# Choosing an electrode band for fast electron transfer

A redox centre is weakly coupled to an electrode held at the potential where its oxidised and reduced forms have equal free energy. We want the electrode material that reduces the centre fastest. Four idealised bands are on offer, equal in level density and coupling but different in width and position. The rate curve below is calculated for room temperature, with a classical solvent and a reorganisation energy of 0.85 eV.

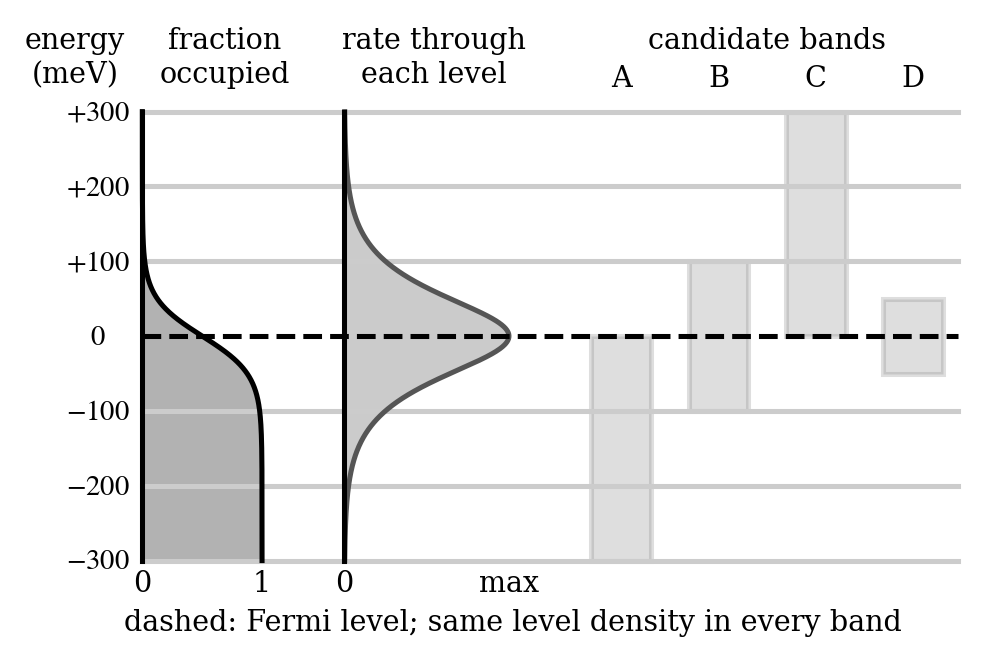

An electron leaving a level above the Fermi level faces a lower solvent barrier, but such levels are seldom occupied. Below the Fermi level the occupation is high and so is the barrier. The product of the two effects is the symmetric curve in the middle. Since the level density is the same everywhere, the total rate of a band is the area of this curve between the band's lower and upper edges.

By symmetry, A and C tie, although A is almost full of electrons and C almost empty. The closer contest is A against D. They share the strip from 0 to −50 meV, so only the rest needs comparing. Take the maximum of the curve as 1 and measure areas in meV.

- **D alone** has the strip from 0 to +50 meV. The curve falls there from 1 to about 0.65 and bulges outwards, so the area is at least $50\times(1+0.65)/2\approx 41$.
- **A alone** has everything from −50 down to −300 meV. With heights of about 0.65, 0.25, 0.03 and 0 at −50, −100, −200 and −300 meV, straight segments give $22.5+14+1.5=38$. The true curve sags below these segments, so the area is smaller still.

D wins with a third of A's levels and less than a fifth of its electrons. B contains the whole of D and adds more on both sides, so B is the material to choose.

The same curve tells us how to improve a band. Its height at a band edge is the rate gained per meV by moving that edge outwards. Follow A's two edges across to the curve: lowering the bottom edge gains almost nothing, while raising the top edge gains as much per meV as any change can. Do the same for B, and you can judge whether a still wider band would be worth its cost.

The scale for such decisions is the thermal energy, $kT\approx 26$ meV here, where $k$ is Boltzmann's constant and $T$ the temperature. As long as $kT$ is far below the reorganisation energy, the width of the curve grows nearly in proportion to $T$. A band meant for hotter operation should therefore reach further to both sides of the Fermi level.